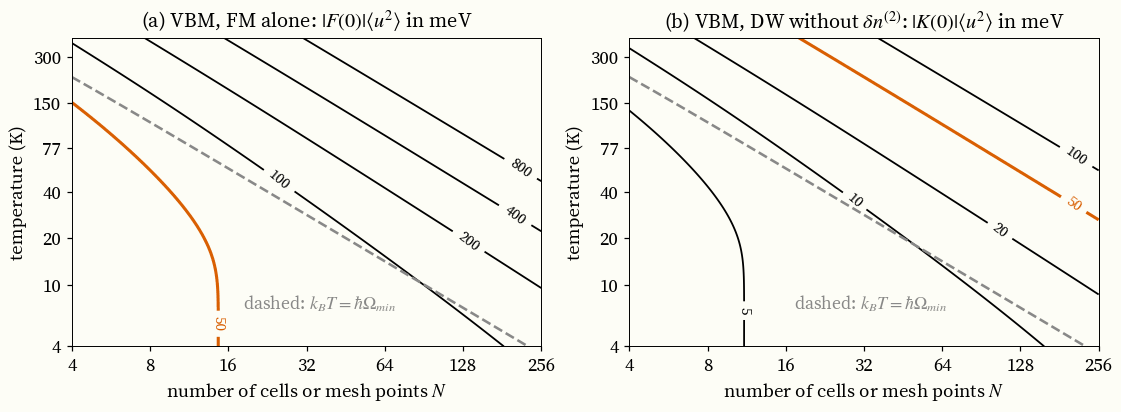

Push a whole crystal sideways and no electron level moves. An approximate theory of how vibrations shift levels can break this rule, and its error then limits the mesh of vibrational waves you may use. The maps show this error for the valence-band maximum (VBM) of a model insulating chain with an assumed phonon dispersion. Each error is a coefficient, $|F(0)|$ or $|K(0)|$, times the mean-square displacement $\langle u^2\rangle$ of the nuclei. Panel (a) keeps only the Fan-Migdal (FM) term, in which vibrations mix electron states. Panel (b) adds the Debye-Waller (DW) term, the averaged second-order change of the potential, but omits the part due to the electrons' own second-order density response, $\delta n^{(2)}$.

Suppose you work at 77 K and tolerate an error of 50 meV, the orange line. In (b), follow 77 K to the right until you meet that line. Of the meshes marked on the axis, take the last one before the crossing.

What is allowed at 300 K? Well above the dashed line the contours are straight and fall by a factor of two in $T$ for each doubling of $N$. There $\langle u^2\rangle\propto NT$: a larger $N$ admits longer, softer waves, which swing further. Four times the temperature therefore leaves about a quarter of the mesh. Check your answer against the orange line.

Can cooling rescue the simpler theory in (a)? Follow its orange line down. Far below the dashed line, even the softest wave on the mesh, of energy $\hbar\Omega_{min}$, has little thermal motion. Zero-point motion remains, and the orange line becomes vertical. A mesh of 16 lies just to its right, so it fails at every temperature drawn.

A small $N$ limits this error but samples the vibrations coarsely. If you need a fine mesh, choose the complete DW term, with $\delta n^{(2)}$ included. The coefficient for a rigid shift is then exactly zero, and this error no longer restricts $N$ at any temperature.